\section*{Mean gate length with two-level edges}

An edge that jumps between two positions reproduces the variance of the mean gate length for exponentially correlated roughness at every gate width. The model is solved here with a two-by-two matrix and then compared with the general statement.

\subsection*{Premises and conventions}

Consider a model of an electron-beam-patterned, HSQ-masked gate. The coordinate $y$ runs along the gate width, from $0$ to $W=50$ nm, and $x$ runs along the channel. The left and right gate edges deviate from their nominal positions by $u_1(y)$ and $u_2(y)$, both counted positive towards $+x$. The local and mean gate lengths are
\begin{equation}
L(y)=L_0+u_2(y)-u_1(y),\qquad
\bar L=\frac1W\int_0^W L(y)\,dy .
\label{eq:length}
\end{equation}
The two edges are independent and statistically identical. Each has zero mean and the covariance
\begin{equation}
\langle u(y)\,u(y')\rangle=\sigma^2 e^{-|y-y'|/\Lambda},
\label{eq:cov}
\end{equation}
where $\sigma$ is the rms deviation of one edge and $\Lambda$ is the correlation length. The numerical example uses the assumed values $\sigma=1.5$ nm and $\Lambda=20$ nm.

\subsection*{The general statement}

The variance of the average of one edge is the double average of its covariance. Pairs of points at separation $t$ carry the weight $2(W-t)$, so
\begin{equation}
\operatorname{Var}\bar u=\frac{2\sigma^2}{W^2}\int_0^W (W-t)\,e^{-t/\Lambda}\,dt
=\frac{2\sigma^2\Lambda}{W}\left[1-\frac{\Lambda}{W}\left(1-e^{-W/\Lambda}\right)\right].
\label{eq:one}
\end{equation}
The variances of independent edges add, although the edges enter $L$ with opposite signs:
\begin{equation}
\operatorname{Var}\bar L=\frac{4\sigma^2\Lambda}{W}\left[1-\frac{\Lambda}{W}\left(1-e^{-W/\Lambda}\right)\right].
\label{eq:general}
\end{equation}
This derivation uses the covariance and the independence of the edges. It does not use the shape of the probability distribution, which leaves us free to choose a very simple edge.

\subsection*{The two-level edge}

A single level has no variance, so two levels are the fewest that can work. Let $u$ take the values $+\sigma$ and $-\sigma$, each with probability $1/2$ at $y=0$. Along $y$ the edge flips between them at the points of a Poisson process with $k$ flips per unit length on average. Take $L_0>2\sigma$, so that the two edges never cross.

Each flip changes the sign of $u$. Over a distance $t$ the number of flips $n$ is Poisson distributed with mean $kt$, hence
\begin{equation}
\langle u(y)\,u(y+t)\rangle=\sigma^2 e^{-kt}\sum_{n=0}^{\infty}\frac{(-kt)^n}{n!}=\sigma^2e^{-2kt}.
\label{eq:flip}
\end{equation}
This is the covariance \eqref{eq:cov} if $k=1/(2\Lambda)$. The mean distance between flips is $1/k=2\Lambda$, which is 40 nm in the example.

\subsection*{Closed solution}

Let $J(y)=\int_0^y u(y')\,dy'$, and let $f_\pm(y)$ be the average of $e^{sJ(y)}$ restricted to edges that are at $\pm\sigma$ at the point $y$. In a step $dy$ the exponential grows by the factor $1\pm s\sigma\,dy$, and a fraction $k\,dy$ of each group moves to the other one. Therefore
\begin{equation}
\frac{d}{dy}\begin{pmatrix}f_+\\ f_-\end{pmatrix}
=(-k+B)\begin{pmatrix}f_+\\ f_-\end{pmatrix},\qquad
B=\begin{pmatrix}s\sigma & k\\ k & -s\sigma\end{pmatrix},
\label{eq:ode}
\end{equation}
with $f_+(0)=f_-(0)=1/2$. The square of $B$ is $\Omega^2$ times the unit matrix, where $\Omega=\sqrt{k^2+s^2\sigma^2}$. The exponential series then splits into even and odd powers:
\begin{equation}
e^{BW}=\cosh(\Omega W)+\frac{B}{\Omega}\sinh(\Omega W).
\label{eq:exp}
\end{equation}
Applying this to the initial vector and adding the two components gives the moment generating function of $J(W)$:
\begin{equation}
M(s)=\left\langle e^{sJ(W)}\right\rangle
=e^{-kW}\left[\cosh(\Omega W)+\frac{k}{\Omega}\sinh(\Omega W)\right].
\label{eq:mgf}
\end{equation}

For the variance, expand to second order in $s$ with $\Omega=k+s^2\sigma^2/(2k)+O(s^4)$. The derivative of the square bracket with respect to $\Omega$, taken at $\Omega=k$ with the explicit $k$ held fixed, is $We^{kW}-\sinh(kW)/k$. Thus
\begin{equation}
M(s)=1+\frac{s^2\sigma^2}{2k}\left[W-\frac{1-e^{-2kW}}{2k}\right]+O(s^4).
\label{eq:expand}
\end{equation}
There is no linear term, so $J(W)$ has zero mean. Its variance is twice the coefficient of $s^2$. Division by $W^2$ gives the variance of one edge average, and a factor 2 accounts for the second edge:
\begin{equation}
\operatorname{Var}\bar L=\frac{2\sigma^2}{kW^2}\left[W-\frac{1-e^{-2kW}}{2k}\right].
\label{eq:model}
\end{equation}
Setting $k=1/(2\Lambda)$ turns \eqref{eq:model} into \eqref{eq:general} term by term, for every ratio $W/\Lambda$.

\subsection*{Numbers}

The table compares two separate calculations for the example gate and for two further widths. The model column comes from the second derivative of \eqref{eq:mgf} at $s=0$. The general column comes from numerical integration of the covariance in \eqref{eq:one}, doubled for two edges.

\begin{center}
\begin{tabular}{cccc}
$W$ (nm) & model variance (nm$^2$) & general variance (nm$^2$) & standard deviation (nm)\\
\hline
10 & 3.835 & 3.835 & 1.96\\
50 & 2.278 & 2.278 & 1.51\\
200 & 0.8100 & 0.8100 & 0.900
\end{tabular}
\end{center}

\subsection*{Narrow and wide gates}

For $W\ll\Lambda$, expansion of the exponential in \eqref{eq:general} gives $\operatorname{Var}\bar L\to2\sigma^2$. The model shows why. The probability that neither edge flips across the gate is $e^{-2kW}=e^{-W/\Lambda}$, which tends to 1. Without flips, $\bar L-L_0$ equals $-2\sigma$, $0$ or $2\sigma$ with probabilities $1/4$, $1/2$ and $1/4$, and the variance of these three values is $2\sigma^2$.

For $W\gg\Lambda$, the square bracket in \eqref{eq:general} tends to 1 and
\begin{equation}
\operatorname{Var}\bar L\to\frac{4\sigma^2\Lambda}{W}.
\label{eq:wide}
\end{equation}

Both limiting expressions are upper bounds at finite width: the covariance never exceeds $\sigma^2$, and the square bracket is less than 1. For the 50 nm gate they give standard deviations of 2.12 nm and 1.90 nm, against 1.51 nm from the full formula. Neither limit therefore gives the standard deviation of this gate to within a tenth.

The plot below shows the standard deviation of $\bar L$ from the full formula and from the two limits against the gate width, with $\sigma=1.5$ nm and $\Lambda=20$ nm held fixed. The limits cross at $W=2\Lambda$, close to the width of the example gate, and the full curve runs clearly below both of them there. It approaches the narrow-gate limit towards small widths and the wide-gate limit towards large ones.

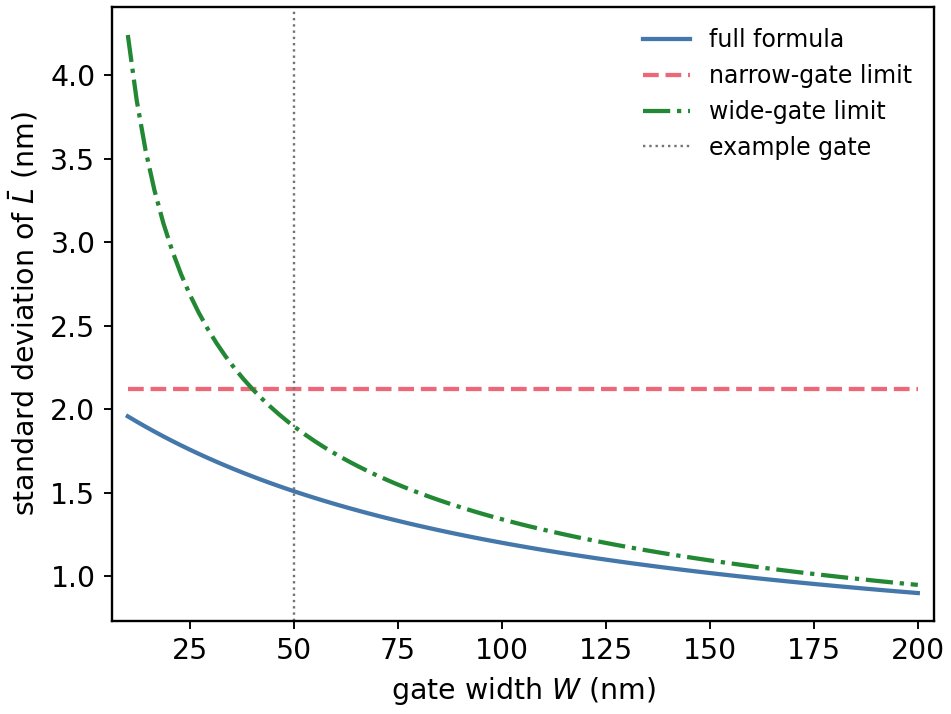

\subsection*{What the variance leaves open}

The two-level model shares its variance with every pair of edges that satisfies the premises, but not its whole distribution. In the model, $|\bar L-L_0|$ cannot exceed $2\sigma=3$ nm. If the edges are instead Gaussian processes with the same covariance, $\bar L$ is Gaussian, and
\begin{equation}
P\left(|\bar L-L_0|>2\sigma\right)
=\operatorname{erfc}\left(\frac{2\sigma}{\sqrt{2\operatorname{Var}\bar L}}\right).
\label{eq:tail}
\end{equation}
For the example gate this probability is 0.0469, whereas the two-level edges give zero. A simulation with two-level edges thus tests the variance of the mean gate length, while a tail probability requires the edge distribution as a further premise.